# Shell averages of $S^2$ and $L^2$ and the spin-pairing energy

## Statement

**Premises.** A shell $l^N$, with $l\ge 1$, holds $N$ electrons in the $n=2l+1$ orbitals $R(r)Y_{lm}$, which share one real, normalised radial function. There are $g=2n=4l+2$ spin-orbitals. Angular momenta are measured in units of $\hbar$. The Hamiltonian is taken within the space of the $\binom gN$ Slater determinants of the shell, without mixing of other configurations and without spin–orbit coupling:

$$H=\sum_{mm'\sigma}h_{mm'}\,a^\dagger_{m\sigma}a_{m'\sigma}+\frac12\sum_{m_1m_2m_3m_4}\sum_{\sigma\sigma'}\langle m_1m_2|v|m_3m_4\rangle\,a^\dagger_{m_1\sigma}a^\dagger_{m_2\sigma'}a_{m_4\sigma'}a_{m_3\sigma}. \tag{1}$$

The operators $a^\dagger$ and $a$ create and annihilate electrons. The Hermitian one-electron operator $h$ is independent of spin and may contain a crystal field; its mean eigenvalue is $h_0=\operatorname{tr}h/n$. The pair interaction is $v=e^2/(4\pi\varepsilon_0r_{12})$, with the Slater integrals

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2 ,$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii.

The *shell average* $\langle O\rangle$ of an operator is its trace over the shell divided by $\binom gN$. We write $\langle S(S+1)\rangle=\langle\mathbf S^2\rangle$, $\langle L(L+1)\rangle=\langle\mathbf L^2\rangle$ and $E_{\rm av}=\langle H\rangle$. The mean energy of all states of total spin $S$, each counted once, is $\bar E(N,S)$.

**Shell averages.**

$$\langle S(S+1)\rangle=\frac34\,\frac{N(4l+2-N)}{4l+1},\qquad \langle L(L+1)\rangle=l(l+1)\,\frac{N(4l+2-N)}{4l+1}. \tag{2}$$

**Spin-pairing formula.** For every $S$ that occurs in the shell,

$$\bar E(N,S)=E_{\rm av}+D\,\big[\langle S(S+1)\rangle-S(S+1)\big]. \tag{3}$$

The spin-pairing parameter $D$ and the average energy are

$$D=\frac{n^2}{n^2-1}\,X,\qquad E_{\rm av}=Nh_0+\binom N2\left(F^0-\frac{n}{2n-1}\,X\right), \tag{4}$$

where, with $P_k$ the Legendre polynomials,

$$X=\sum_{k=2,4,\dots,2l}w_kF^k,\qquad w_k=\frac12\int_{-1}^{1}P_l(x)^2P_k(x)\,dx .$$

**The d and f shells.**

$$D=\frac76\left(\frac52B+C\right)\ \text{ for } d^N,\qquad D=\frac98\,E^1\ \text{ for } f^N. \tag{5}$$

The Racah parameters are defined as follows, superscripts on $F$ and $E$ being labels.

- For d electrons, $B=F_2-5F_4$ and $C=35F_4$, with $F_2=F^2/7^2$ and $F_4=F^4/21^2$.
- For f electrons, $E^1=(70F_2+231F_4+2002F_6)/9$, with $F_2=F^2/15^2$, $F_4=F^4/33^2$ and $F_6=(5/429)^2F^6$.

## Proof

### 1. Averages of occupation numbers

Label the spin-orbitals by $\alpha=(m,\sigma)$ and let $\nu_\alpha=a^\dagger_\alpha a_\alpha$. The determinants are an orthonormal basis in which every $\nu_\alpha$ is diagonal, with eigenvalue 0 or 1. The trace of a product of occupation numbers is therefore a count of determinants.

A given spin-orbital is occupied in $\binom{g-1}{N-1}$ determinants, and two given spin-orbitals are both occupied in $\binom{g-2}{N-2}$. Division by $\binom gN$ gives

$$\langle\nu_\alpha\rangle=\langle\nu_\alpha^2\rangle=\frac Ng,\qquad \langle\nu_\alpha\nu_\beta\rangle=\frac{N(N-1)}{g(g-1)}\quad(\alpha\ne\beta). \tag{6}$$

Consider an operator $Q=\sum_\alpha x_\alpha\nu_\alpha$ whose coefficients add up to zero. Squaring $\sum_\alpha x_\alpha=0$ shows that $\sum_{\alpha\ne\beta}x_\alpha x_\beta=-\sum_\alpha x_\alpha^2$. Hence

$$\langle Q^2\rangle=\left[\frac Ng-\frac{N(N-1)}{g(g-1)}\right]\sum_\alpha x_\alpha^2=\frac{N(g-N)}{g(g-1)}\sum_\alpha x_\alpha^2. \tag{7}$$

### 2. The averages of $\mathbf S^2$ and $\mathbf L^2$

Both $S_z$ and $L_z$ have the form of $Q$. For $S_z$ the coefficients are $\pm\frac12$, and their squares add up to $g/4$. For $L_z$ the coefficients are the values of $m$, each taken twice, and their squares add up to

$$2\sum_{m=-l}^{l}m^2=\frac23\,l(l+1)(2l+1)=\frac g3\,l(l+1).$$

A rotation of all spins maps the space of the shell unitarily onto itself and can carry $S_z$ into $S_x$ or $S_y$. A trace is unchanged by a unitary transformation, so $\langle\mathbf S^2\rangle=3\langle S_z^2\rangle$. The $n$ orbitals transform among themselves under spatial rotations, so the same argument gives $\langle\mathbf L^2\rangle=3\langle L_z^2\rangle$. Equation (7) then yields

$$\langle\mathbf S^2\rangle=\frac34\,\frac{N(g-N)}{g-1},\qquad\langle\mathbf L^2\rangle=l(l+1)\,\frac{N(g-N)}{g-1}.$$

With $g=4l+2$ these are the averages (2).

### 3. Singlet and triplet means of one pair

The orbital functions of two electrons span a space of dimension $n^2$ with basis $|mm'\rangle$. Let $\Pi$ exchange the orbitals, $\Pi|mm'\rangle=|m'm\rangle$. It commutes with $v$. Define the direct and exchange traces

$$T=\operatorname{tr}v=\sum_{mm'}\langle mm'|v|mm'\rangle,\qquad T'=\operatorname{tr}(v\Pi)=\sum_{mm'}\langle mm'|v|m'm\rangle .$$

The operators $(1\pm\Pi)/2$ project onto the symmetric and antisymmetric orbital functions, which span spaces of dimension $n(n\pm1)/2$. The full wave function is antisymmetric, so symmetric orbital functions go with the spin singlet and antisymmetric ones with the triplet. The mean interaction energies of a singlet pair and of a triplet pair are thus

$$E_{\rm s}=\frac{T+T'}{n(n+1)},\qquad E_{\rm t}=\frac{T-T'}{n(n-1)}. \tag{8}$$

We define $D=(E_{\rm s}-E_{\rm t})/2$. Steps 4 to 6 show that this is the coefficient in (3).

### 4. Mean energy at fixed spin projection

A term of (1) contributes to a diagonal element in a determinant when it refills the spin-orbitals that it empties. For two electrons of equal spin this can happen in two ways, direct and exchanged, and the anticommutation of the operators gives the second a minus sign. For opposite spins the direct way alone is open. The diagonal elements of $H$ are therefore those of

$$\sum_{m\sigma}h_{mm}\nu_{m\sigma}+\sum_\sigma\sum_{m<m'}\big[\langle mm'|v|mm'\rangle-\langle mm'|v|m'm\rangle\big]\nu_{m\sigma}\nu_{m'\sigma}+\sum_{mm'}\langle mm'|v|mm'\rangle\,\nu_{m\uparrow}\nu_{m'\downarrow}.$$

Now average over the determinants with $p$ electrons of spin up and $q$ of spin down. They have $N=p+q$ and spin projection $M=(p-q)/2$, and their number is

$$\mathcal N_M=\binom np\binom nq .$$

The up and down orbitals are chosen independently, so the counting that led to (6) applies to each spin separately, with $n$ in place of $g$. An up orbital is occupied in the fraction $p/n$ of these determinants, two different up orbitals in the fraction $p(p-1)/[n(n-1)]$, and likewise for spin down with $q$. A given up orbital and a given down orbital are both occupied in the fraction $pq/n^2$.

The square bracket in the diagonal element is symmetric in $m$ and $m'$ and vanishes for $m=m'$, so its sum over $m<m'$ is $(T-T')/2$. With (8), the mean energy at projection $M$ is

$$E_M=Nh_0+\left[\binom p2+\binom q2\right]E_{\rm t}+pq\,\frac{T}{n^2}. \tag{9}$$

### 5. From the projection to the total spin

The Hamiltonian commutes with $\mathbf S$, so its eigenstates can be arranged in spin multiplets whose members have equal energy. A multiplet of spin $S'$ has one member at each projection with $|M|\le S'$. The states with $M=S$ therefore contain one member of every multiplet with $S'\ge S$, and those with $M=S+1$ one member of every multiplet with $S'\ge S+1$.

Subtracting the second set from the first leaves one member of each multiplet of spin $S$. This holds for the number of states and for the sum of their energies, which is the trace $\mathcal N_ME_M$. All multiplets of spin $S$ have the same size, so

$$\bar E(N,S)=\frac{\mathcal N_SE_S-\mathcal N_{S+1}E_{S+1}}{\mathcal N_S-\mathcal N_{S+1}}, \tag{10}$$

where $\mathcal N_{S+1}=0$ if that projection does not occur.

By (8), (9) and (10), the operators $h$ and $v$ enter $\bar E(N,S)$ through the three numbers $h_0$, $T$ and $T'$. Two spin-independent Hamiltonians of the form (1) that agree in these numbers have the same mean energy at every spin.

### 6. An equivalent Hamiltonian that depends on $\mathbf S^2$

We use this freedom to replace $h$ by the constant $h_0$ and $v$ by

$$v_0=E_{\rm s}\,\frac{1+\Pi}{2}+E_{\rm t}\,\frac{1-\Pi}{2}=E_{\rm t}+D\,(1+\Pi).$$

This operator has the singlet mean $E_{\rm s}$ and the triplet mean $E_{\rm t}$, so by (8) it has the same $T$ and $T'$ as $v$.

On antisymmetric wave functions, exchanging both the orbitals and the spins of electrons $i$ and $j$ gives the factor $-1$. The exchange of two spins $\frac12$ is Dirac's operator $\frac12+2\,\mathbf s_i\cdot\mathbf s_j$, which equals $+1$ on the triplet and $-1$ on the singlet. Hence $\Pi_{ij}=-\frac12-2\,\mathbf s_i\cdot\mathbf s_j$ on these functions, and

$$v_{0,ij}=E_{\rm t}+D\left(\tfrac12-2\,\mathbf s_i\cdot\mathbf s_j\right).$$

Squaring $\mathbf S=\sum_i\mathbf s_i$ gives $2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\mathbf S^2-\frac34N$. The sum of the last bracket over all pairs is then

$$\frac{N(N-1)}4+\frac{3N}4-\mathbf S^2=\frac{N(N+2)}4-\mathbf S^2 .$$

The equivalent Hamiltonian thus has a single eigenvalue for each $S$. By step 5 this eigenvalue is the mean energy of the original Hamiltonian:

$$\bar E(N,S)=Nh_0+\binom N2E_{\rm t}+D\left[\frac{N(N+2)}4-S(S+1)\right]. \tag{11}$$

Average (11) over $S$, weighting each spin by its number of states. The left side becomes $E_{\rm av}$, and on the right $S(S+1)$ is replaced by $\langle S(S+1)\rangle$. Subtracting this averaged equation from (11) gives (3).

To obtain $E_{\rm av}$ itself, note that by (2)

$$\frac{N(N+2)}4-\langle S(S+1)\rangle=\frac{N\,[(N+2)(2n-1)-3(2n-N)]}{4(2n-1)}=\frac{n+1}{2n-1}\binom N2 . \tag{12}$$

The averaged equation therefore reads

$$E_{\rm av}=Nh_0+\binom N2\left[E_{\rm t}+\frac{n+1}{2n-1}\,D\right]. \tag{13}$$

### 7. The traces of the Coulomb interaction

Let $\omega$ be the angle between the directions $\Omega_1$ and $\Omega_2$ of the two electrons. The multipole expansion

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\cos\omega)$$

turns $v$, after the radial integrations, into $\sum_kF^kP_k(\cos\omega)$. The sums over $m$ are done with the addition theorem for spherical harmonics normalised on the unit sphere,

$$\sum_mY^*_{lm}(\Omega_1)Y_{lm}(\Omega_2)=\frac n{4\pi}P_l(\cos\omega).$$

In $T$ each sum joins two harmonics of the same direction and gives $n/4\pi$. In $T'$ each sum joins harmonics of the two different directions and gives $(n/4\pi)P_l(\cos\omega)$. The integral of a function of $x=\cos\omega$ over both directions is $8\pi^2$ times its integral over $x$ from $-1$ to $1$. Therefore

$$T=\frac{n^2}2\sum_kF^k\int_{-1}^1P_k\,dx=n^2F^0,\qquad T'=n^2\sum_kw_kF^k .$$

The polynomial $P_l^2$ is even and of degree $2l$, so $w_k$ vanishes for odd $k$ and for $k>2l$. The normalisation of the Legendre polynomials gives $w_0=1/n$. Thus $T'=nF^0+n^2X$, and (8) becomes

$$E_{\rm s}=F^0+\frac{n}{n+1}X,\qquad E_{\rm t}=F^0-\frac n{n-1}X .$$

Half their difference is $D=n^2X/(n^2-1)$. The square bracket in (13) is

$$F^0-\frac{nX}{n-1}+\frac{n^2X}{(n-1)(2n-1)}=F^0-\frac{nX}{2n-1}.$$

This proves (4). For a given radial function, $D$ is independent of $N$, of $S$, of $F^0$ and of the crystal field.

### 8. Evaluation for d and f electrons

By orthogonality, the coefficient of $P_k$ in the Legendre expansion of $P_l^2$ is $(2k+1)w_k$. For $l=2$,

$$P_2^2=\tfrac15+\tfrac27P_2+\tfrac{18}{35}P_4 ,$$

so $w_2=w_4=2/35$. With $n=5$,

$$D=\frac{25}{24}\cdot\frac2{35}\,(F^2+F^4)=\frac5{84}\,(F^2+F^4).$$

The definitions of $B$ and $C$ give

$$\tfrac52B+C=\tfrac52F_2+\tfrac{45}2F_4=\tfrac5{98}\,(F^2+F^4).$$

The ratio of the two expressions is $98/84=7/6$, which is the first part of (5).

For $l=3$,

$$P_3^2=\tfrac17+\tfrac4{21}P_2+\tfrac{18}{77}P_4+\tfrac{100}{231}P_6 .$$

Dividing the coefficients by $2k+1$ and setting $n=7$ gives

$$D=\frac{49}{48}\left(\frac4{105}F^2+\frac2{77}F^4+\frac{100}{3003}F^6\right)=\frac{70F_2+231F_4+2002F_6}{8}.$$

The last numerator is $9E^1$, which completes the proof of (5).

## Consequences

### The mean of $\mathbf L^2$ at fixed spin

Steps 3 to 6 hold for any spin-independent pair operator that commutes with $\Pi$. The operator $\mathbf L^2$ has the form (1), with $h=l(l+1)$ and $v=2\,\mathbf l_1\cdot\mathbf l_2$. Each component of $\mathbf l$ is traceless, so $T=0$. Under the trace with $\Pi$, a product of operators on electrons 1 and 2 becomes their product in one orbital space, so $T'=2\operatorname{tr}\mathbf l^2=2nl(l+1)$.

Equation (8) gives the pair means $l$ and $-(l+1)$, and half their difference is $l+\frac12$. The mean of $\mathbf L^2$ over the states of spin $S$ is therefore

$$\langle L(L+1)\rangle_S=\langle L(L+1)\rangle+\left(l+\tfrac12\right)\big[\langle S(S+1)\rangle-S(S+1)\big].$$

For $N=n$ and $S=n/2$ the right side vanishes. Since $\mathbf L^2$ has no negative eigenvalue, the half-filled shell of highest spin has $L=0$.

### The states of highest spin

The Slater integrals have non-negative integrands and are positive, so step 8 gives $D>0$ for d and f shells. By (3), $\bar E(N,S-1)-\bar E(N,S)=2DS$, and the mean energy is lowest at the highest spin. That spin equals the largest projection: $S_{\max}=N/2$ for $N\le n$ and $S_{\max}=n-N/2$ for $N>n$.

At $S_{\max}$ the square bracket in (11) is zero for $N\le n$. For $N>n$ it factorises as $(N/2-S_{\max})(N/2+S_{\max}+1)=(N-n)(n+1)$. Subtracting (12) gives the displacement $\delta(N)=\bar E(N,S_{\max})-E_{\rm av}$:

$$\delta(N)=(n+1)D\left[(N-n)\,\theta_N-\frac{N(N-1)}{2(2n-1)}\right], \tag{14}$$

where $\theta_N=0$ for $N\le n$ and $\theta_N=1$ for $N>n$. If $D$ is the same before and after one electron is taken out of the shell, spin pairing contributes to the energy of that removal the amount

$$\delta(N-1)-\delta(N)=(n+1)D\left[\frac{N-1}{2n-1}-\theta_N\right]. \tag{15}$$

This is a straight line in $N$, interrupted by a downward step of $(n+1)D$ just after the half-filled shell. For f electrons the step is $8D=9E^1$.

## Illustration: 4f–5d bands of divalent lanthanides in CaF₂

### The model

Consider a model of a divalent lanthanide ion on a calcium site of CaF₂, with $N=1,\dots,14$ electrons outside closed shells, corresponding to La through Yb. The transition is $4f^N\to4f^{N-1}5d$. All parameters below are assumed, and the resulting energies are those of the model.

- The f shell obeys (1), with assumed Slater integrals $F^2$ = 10 eV, $F^4$ = 6.5 eV and $F^6$ = 4.5 eV for every ion and both configurations.
- The promoted electron occupies one crystal-field level of the 5d shell. It interacts with the f shell through a constant repulsion and an exchange term $-2J\,\mathbf S_f\cdot\mathbf s_d$, where $\mathbf S_f$ is the spin of the remaining f electrons. The assumed exchange constant is $J$ = 0.1 eV.
- The difference between the average energies of the two configurations is $\Delta_1+(N-1)\gamma$, with assumed values $\Delta_1$ = −1.0 eV and $\gamma$ = 0.3 eV. The effect of the host on the 5d level is contained in $\Delta_1$. The exchange term is traceless and does not contribute to this difference.

The electric dipole operator does not act on spin, so the transition conserves the total spin $S$. We define the band position $\Delta(N)$ as the difference between two mean energies. The initial set consists of the $4f^N$ states of highest spin $S$. The final set consists of the $4f^{N-1}5d$ states with the highest $S_f$ and the same total spin $S$.

### The band position

The exchange term has the eigenvalue $-J[S(S+1)-S_f(S_f+1)-\frac34]$. For $N\le7$ we have $S_f=(N-1)/2$ and $S=S_f+\frac12$, so the eigenvalue is $-JS_f=-J(N-1)/2$. For $N\ge8$ we have $S_f=(15-N)/2$ and $S=S_f-\frac12$, so it is $J(S_f+1)=J(17-N)/2$. Both cases are covered by $-J(N-1)/2+8J\theta_N$.

Adding this to the difference of the configuration averages and to (15) with $n=7$ gives

$$\Delta(N)=\Delta_1+(N-1)\,b-8(D-J)\,\theta_N,\qquad b=\gamma+\frac8{13}D-\frac J2 . \tag{16}$$

### Values

The assumed Slater integrals give $E^1$ = 0.635 eV and $D$ = 0.714 eV. For the half-filled shell, (2) gives $\langle S(S+1)\rangle$ = 2.83 and $\langle L(L+1)\rangle$ = 45.2. By (14), its states of spin $7/2$ lie 9.23 eV below the shell average.

The slope in (16) is $b$ = 0.690 eV, and the step is $8(D-J)$ = 4.91 eV. The step is the spin-pairing step $8D$ = 5.71 eV, reduced by the f–d exchange. In the table, the pairing part is the contribution (15).

| $N$ | $S$ | Pairing part (eV) | $\Delta$ (eV) | $N$ | $S$ | Pairing part (eV) | $\Delta$ (eV) |
|---|---|---|---|---|---|---|---|
| 1 | 1/2 | 0 | -1.00 | 8 | 3 | -2.64 | -1.09 |
| 2 | 1 | 0.44 | -0.31 | 9 | 5/2 | -2.20 | -0.40 |
| 3 | 3/2 | 0.88 | 0.38 | 10 | 2 | -1.76 | 0.29 |
| 4 | 2 | 1.32 | 1.07 | 11 | 3/2 | -1.32 | 0.98 |
| 5 | 5/2 | 1.76 | 1.76 | 12 | 1 | -0.88 | 1.67 |
| 6 | 3 | 2.20 | 2.45 | 13 | 1/2 | -0.44 | 2.36 |
| 7 | 7/2 | 2.64 | 3.14 | 14 | 0 | 0 | 3.05 |

The model band positions form two rising branches of equal slope, with maxima at the half-filled and the filled f shell. Both maxima lie below the compiled indirect band gap of CaF₂, 11.8 eV (Cadelano 2011). Between $N=7$ and $N=8$ the position falls by $8(D-J)-b$ = 4.22 eV. For $N=1,2,8,9$ it is negative: in these four ions of the model, the mean energy of the $4f^{N-1}5d$ set lies below that of the highest-spin $4f^N$ states.

The fall after the half-filled shell carries the band position from above to below the straight line $\Delta_1+(N-1)\gamma$, the difference of the configuration averages. The figure shows this line and the positions (16), joined to guide the eye, for $\Delta_1$ = −1.0 eV, $\gamma$ = 0.3 eV, $D$ = 0.714 eV and $J$ = 0.1 eV. Spin pairing and f–d exchange together raise the band most at $N=7$ and lower it most at $N=8$.

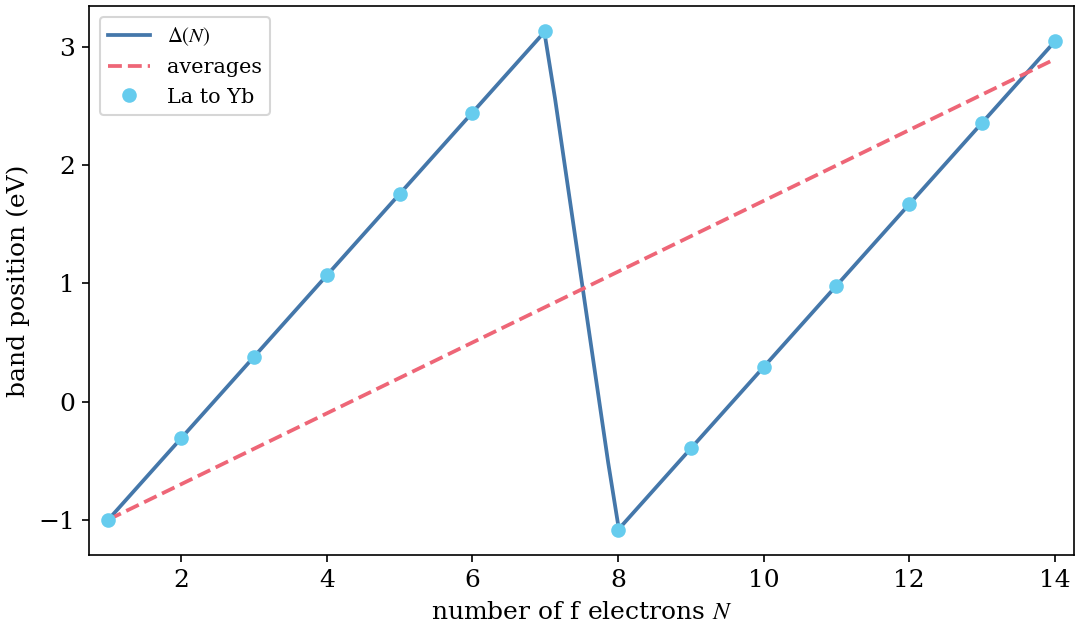

